Dear colleague,

Let your substrate be the plane $z=0$, with the plating bath above it, and let the electroless film grow from catalyst seeds under four premises.

\begin{enumerate}
\item The seeds are points on an unbounded plane, placed independently and uniformly with a mean number $N$ per unit area.
\item All seeds start to grow at time $t=0$, and none is added or lost afterwards.
\item Every element of the deposit's surface that touches the bath advances along its normal at the same constant speed $v$. Nothing grows from the bare substrate.
\item The deposit is dense and stays where it has formed, so growth stops where two nodules meet.
\end{enumerate}

An isolated seed then carries a hemisphere of radius $R=vt$. I write $h$ for the local height of the deposit, with $h=0$ on bare substrate, and use a bar for the average over seed arrangements. The statistics are the same at every point of the plane, so the mean thickness $\bar h$ is also the mean deposited volume per unit area. A surface that is catalytic everywhere would carry a flat film of thickness $vt$, and I define the thickness deficit $\Delta$, a length $\ell$ and a reduced time $x$ by
\begin{equation}\label{eq:defs}
\Delta=vt-\bar h,\qquad \ell=\frac{1}{\sqrt{\pi N}},\qquad x=\frac{R}{\ell}=vt\sqrt{\pi N}.
\end{equation}

\subsection*{Problem 1. The nearest seed}

Pick a point of the substrate. Find the distribution of its distance $r$ from the nearest seed, and the fraction $\theta$ of the substrate that is covered at time $t$.

\textbf{Solution.} Scatter $n$ seeds over a region of area $n/N$ that contains a disc of radius $r$ centred on your point. Each seed misses the disc with probability $1-\pi Nr^2/n$. The seeds are independent, so on the unbounded plane the disc is empty with probability
\begin{equation}\label{eq:void}
P_0(r)=\lim_{n\to\infty}\left(1-\frac{\pi Nr^2}{n}\right)^{n}=e^{-r^2/\ell^2}.
\end{equation}
This is the probability that the nearest seed lies farther away than $r$. The probability density of that distance, $p=-dP_0/dr$, and its mean square are
\begin{equation}\label{eq:p}
p(r)=\frac{2r}{\ell^2}\,e^{-r^2/\ell^2},\qquad \overline{r^2}=\int_0^\infty r^2p(r)\,dr=\ell^2 .
\end{equation}
Thus $\ell$ is the root-mean-square distance to the nearest seed. Your point is covered when that seed lies within $R$, which gives
\begin{equation}\label{eq:theta}
\theta=1-P_0(R)=1-e^{-x^2}.
\end{equation}

\subsection*{Problem 2. The mean thickness}

Find $\bar h$ and $\Delta$ at any time, with the collisions between nodules taken into account.

\textbf{Solution.} The points of space that are nearer to one seed than to any other form a convex region. The straight path from the seed to any of these points stays inside the region, so no neighbouring nodule blocks it. The deposit is therefore the union of the hemispheres of radius $R$, and the height above your point is set by the nearest seed:
\begin{equation}\label{eq:h}
h=\sqrt{R^2-r^2}\quad (r<R),\qquad h=0\quad (r\ge R).
\end{equation}
For $0\le z<R$ the height exceeds $z$ when $r<\sqrt{R^2-z^2}$. By \eqref{eq:void}, the filled fraction of the plane at height $z$ is $1-\exp[-(R^2-z^2)/\ell^2]$. Adding these slices gives the volume per unit area,
\begin{equation}\label{eq:slices}
\bar h=\int_0^R\left[1-e^{-(R^2-z^2)/\ell^2}\right]dz=R-\int_0^R e^{-(R^2-z^2)/\ell^2}\,dz .
\end{equation}
Substitute $z=\ell u$ and introduce the Dawson function,
\begin{equation}\label{eq:dawson}
F(x)=e^{-x^2}\int_0^x e^{u^2}\,du .
\end{equation}
The last integral in \eqref{eq:slices} becomes $\ell F(x)$, so that
\begin{equation}\label{eq:main}
\bar h=vt-\frac{F\bigl(vt\sqrt{\pi N}\bigr)}{\sqrt{\pi N}},\qquad \Delta=\ell F(x).
\end{equation}
If you plot $\Delta/\ell$ against $x$, films of all seed densities and growth speeds that obey the four premises fall on one curve.

\subsection*{Problem 3. The plating rate and the early film}

Find $d\bar h/dt$, relate it to the area of the growing surface, and expand $\bar h$ for small $x$.

\textbf{Solution.} Differentiating \eqref{eq:dawson} gives
\begin{equation}\label{eq:ode}
F'(x)=1-2xF(x),\qquad F(0)=0 .
\end{equation}
Since $\bar h=\ell(x-F)$ and $dx/dt=v/\ell$, the plating rate is
\begin{equation}\label{eq:rate}
\frac{d\bar h}{dt}=vA(x),\qquad A(x)=2xF(x).
\end{equation}
To identify $A$, note that the spherical surface \eqref{eq:h} has the area $\sqrt{1+(dh/dr)^2}=R/h$ per unit of substrate area beneath it. Averaging with \eqref{eq:p} and substituting $z=\sqrt{R^2-r^2}$, you obtain
\begin{equation}\label{eq:area}
\int_0^R\frac{R\,p(r)}{\sqrt{R^2-r^2}}\,dr=\frac{2R}{\ell^2}\int_0^R e^{-(R^2-z^2)/\ell^2}\,dz=2xF(x).
\end{equation}
So $A$ is the area of deposit exposed to the bath per unit area of substrate, and the plating rate is $v$ times this area.

The function $F$ is odd. Insert $F=x+c_3x^3+c_5x^5+\dots$ into \eqref{eq:ode} and compare powers: $3c_3=-2$ and $5c_5=-2c_3$, whence $c_3=-2/3$ and $c_5=4/15$. The early mean thickness is
\begin{equation}\label{eq:early}
\bar h=\frac{2\pi}{3}N(vt)^3\left[1-\frac{2}{5}x^2+O(x^4)\right].
\end{equation}
The prefactor is $N$ times the volume of one hemisphere, and the negative term is the first correction for overlap. Because $\bar h$ starts as $t^3$, the deficit starts as $vt$.

\subsection*{Problem 4. The late decay}

Find the deficit for large $x$ and derive its leading term a second time from the shape of the surface.

\textbf{Solution.} Put $u=x\sqrt{1-w}$ in \eqref{eq:dawson}:
\begin{equation}\label{eq:laplace}
F(x)=\frac{x}{2}\int_0^1\frac{e^{-x^2w}}{\sqrt{1-w}}\,dw .
\end{equation}
The factor $(1-w)^{-1/2}$ is integrable and has the series $1+w/2+3w^2/8+\dots$ at $w=0$. Watson's lemma therefore applies: for $x\to\infty$ each power $w^k$ contributes $k!/x^{2k+2}$ to the asymptotic expansion of the integral. Hence
\begin{equation}\label{eq:asym}
F(x)=\frac{1}{2x}+\frac{1}{4x^3}+\frac{3}{8x^5}+O(x^{-7}),
\end{equation}
and the deficit decays as
\begin{equation}\label{eq:late}
\Delta=\frac{1}{2\pi Nvt}\left[1+\frac{1}{2x^2}+O(x^{-4})\right].
\end{equation}
For the second derivation, expand \eqref{eq:h} for $r\ll R$. The surface lies $r^2/(2R)$ below the tops of the nodules, and with $\overline{r^2}=\ell^2$ the mean depth is $\ell^2/(2R)=1/(2\pi Nvt)$. The distances to the seeds stay fixed while the radius of the caps grows, so the hollows between the caps become shallower and $\bar h$ approaches $vt$ with no constant offset.

\subsection*{Problem 5. The largest deficit}

Show that the deficit has a single maximum, and find its time and height.

\textbf{Solution.} The function $F$ vanishes at $x=0$, is positive for $x>0$ and tends to zero by \eqref{eq:asym}, so it has a maximum. Differentiating \eqref{eq:ode} gives $F''=-2F-2xF'$, which equals $-2F<0$ wherever $F'=0$. Every stationary point at positive $x$ is thus a strict maximum. Two maxima would enclose a minimum, so there is just one. Its position $x_m$ solves $2x_mF(x_m)=1$, and the numerical root is
\begin{equation}\label{eq:xm}
x_m=0.924,\qquad F(x_m)=\frac{1}{2x_m}=0.541.
\end{equation}
The time and height of the peak follow from \eqref{eq:defs} and \eqref{eq:main}:
\begin{equation}\label{eq:peak}
t_m=\frac{ 0.924 }{v\sqrt{\pi N}},\qquad \Delta_m=\frac{ 0.541 }{\sqrt{\pi N}} .
\end{equation}
The height is independent of $v$, so a faster bath brings you to the same peak sooner. By \eqref{eq:theta}, the covered fraction at the peak is 0.574 for every $N$ and $v$.

Since $A=1-F'$, the exposed area is smaller than the substrate area before $t_m$ and larger after it. After $t_m$ the film therefore gains thickness faster than a flat film does. Equations \eqref{eq:main} and \eqref{eq:rate} also combine into
\begin{equation}\label{eq:ratio}
\Delta=\frac{A(x)}{2\pi Nvt},
\end{equation}
so the leading late form $1/(2\pi Nvt)$ lies above the true deficit before the peak, crosses it at the peak and lies below it afterwards.

\subsection*{Problem 6. Roughness and apparent delay}

Find the root-mean-square roughness $\sigma$, defined by $\sigma^2=\overline{h^2}-\bar h^2$. Then find the time $t_0$ at which the tangent to the curve $\bar h(t)$, drawn at time $t$, cuts the time axis.

\textbf{Solution.} Equations \eqref{eq:p} and \eqref{eq:h}, with the substitution $q=r^2/\ell^2$, give
\begin{equation}\label{eq:second}
\overline{h^2}=\ell^2\int_0^{x^2}(x^2-q)\,e^{-q}\,dq=\ell^2\left(x^2-1+e^{-x^2}\right).
\end{equation}
Subtracting $\bar h^2=\ell^2(x-F)^2$ leaves
\begin{equation}\label{eq:sigma}
\sigma=\ell\sqrt{2xF-1+e^{-x^2}-F^2}.
\end{equation}
For large $x$, \eqref{eq:asym} gives $2xF-1\simeq1/(2x^2)$ and $F^2\simeq1/(4x^2)$. Then $\sigma\simeq\ell/(2x)=1/(2\pi Nvt)$, and the ratio $\sigma/\Delta$ tends to one. You can thus obtain the late deficit from a height map, without subtracting $\bar h$ from $vt$.

The deficit rises along its early form $x$, peaks at $x_m=0.924$, where the late form $1/(2x)$ crosses it, and then approaches that form from above. The roughness starts far below the deficit and joins it on the same decay at late times. Both are plotted in units of $\ell$ against $x$ on logarithmic axes, so you can use these curves for any $N$ and $v$.

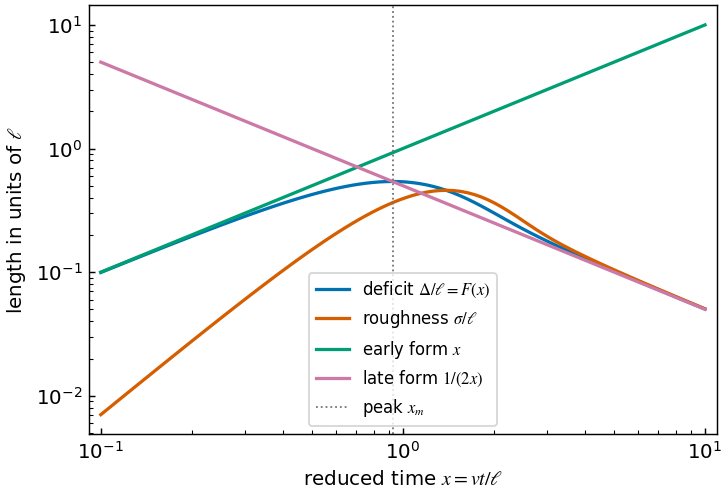

The tangent has the slope \eqref{eq:rate}, so its intercept is
\begin{equation}\label{eq:lag}
t_0=t-\frac{\bar h}{vA}=\frac{\ell}{v}\left(x-\frac{x-F}{2xF}\right).
\end{equation}
By \eqref{eq:asym} the fraction inside the bracket is $x-1/x+O(x^{-3})$, and $t_0\simeq1/(\pi Nv^2t)$ at late times. A straight-line extrapolation of your late thickness data therefore shows an apparent induction time, although every seed started at $t=0$. This apparent delay tends to zero as you draw the tangent later.

\subsection*{Problem 7. Nickel-phosphorus on tin-palladium colloid}

Model each catalytically active tin-palladium colloid particle as a seed, and the nickel-phosphorus as a deposit that obeys the four premises. Take an assumed density of active particles $N=1000\,\mu\mathrm{m}^{-2}$ and an assumed growth speed $v=2$ nm/s; all numbers that follow belong to this model.

(a) Find the peak deficit and follow the film through time.

(b) Find the time and the mean thickness at which the bare fraction has fallen to $f=0.001$.

(c) A second sample, with the same $v$ and an unknown seed density, gives a made-up reading of $\bar h=50$ nm after 30 s. Find its seed density.

(d) Replace the points by hemispherical particles of assumed radius $a=1$ nm. Find how the late behaviour and the answer to (c) change.

\textbf{Solution.} (a) The length scale is $\ell=17.8$ nm and the time scale is $\ell/v=8.92$ s. By \eqref{eq:peak} the deficit peaks at $t_m=8.24$ s with $\Delta_m=9.65$ nm, when the mean thickness is 6.83 nm. Equations \eqref{eq:theta}, \eqref{eq:main} and \eqref{eq:sigma} give the following values, with the leading late form beside the deficit.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $\theta$ & $\bar h$ (nm) & $\Delta$ (nm) & $1/(2\pi Nvt)$ (nm) & $\sigma$ (nm)\\
\hline
5 & 0.270 & 1.85 & 8.15 & 15.92 & 3.28\\
10 & 0.715 & 10.67 & 9.33 & 7.96 & 7.64\\
20 & 0.993 & 35.40 & 4.60 & 3.98 & 5.53\\
60 & 1.000 & 118.66 & 1.34 & 1.33 & 1.36\\
120 & 1.000 & 239.34 & 0.66 & 0.66 & 0.67\\
\hline
\end{tabular}
\end{center}

The deficit exceeds the late form by 16\% at 20 s and by 1.1\% at 60 s. Tangents drawn at these two times would give you, by \eqref{eq:lag}, apparent induction times of 4.69 s and 1.34 s.

(b) Setting $e^{-x^2}=f$ gives $x=\sqrt{\ln(1/f)}=2.63$. This is reached after 23.4 s, at a mean thickness of 43.2 nm. At fixed $f$ both values are proportional to $N^{-1/2}$, so you need four times as many active particles to reach the same coverage with half as much nickel-phosphorus.

(c) Here $vt=60$ nm and $\Delta=10$ nm. Dividing \eqref{eq:main} by $R$ and putting $u=xy$ in \eqref{eq:dawson} gives
\begin{equation}\label{eq:invert}
\frac{\Delta}{R}=\frac{F(x)}{x}=\int_0^1e^{-x^2(1-y^2)}\,dy .
\end{equation}
The integral falls strictly from one to zero as $x$ increases, so any reading with $0<\bar h<R$ fixes a single $x$. The root is $x=1.92$, and $N=x^2/(\pi R^2)=325\,\mu\mathrm{m}^{-2}$. The leading late form would give you $1/(2\pi vt\Delta)=265\,\mu\mathrm{m}^{-2}$. The sample is past its peak, and by \eqref{eq:ratio} this estimate is too low by the factor $A=1.22$.

(d) Keep the centres independent, which allows particles to overlap, and count the particles as part of the film. The deposit is again a union of hemispheres, now of radius $R=a+vt$, so \eqref{eq:slices} holds with this $R$ and
\begin{equation}\label{eq:finite}
vt-\bar h=\ell F\!\left(\frac{a+vt}{\ell}\right)-a .
\end{equation}
With the density of part (a), this difference passes through zero on its falling branch at $t=79.6$ s and then tends to $-a$. The quantity that decays to zero, as $1/(2\pi NR)$, is the deficit counted from the tops of the nodules, $a+vt-\bar h$. Using it for $\Delta$ in \eqref{eq:invert}, with $R=a+vt$, lowers the density of active tin-palladium particles that you infer for the second sample from 325 to $294\,\mu\mathrm{m}^{-2}$.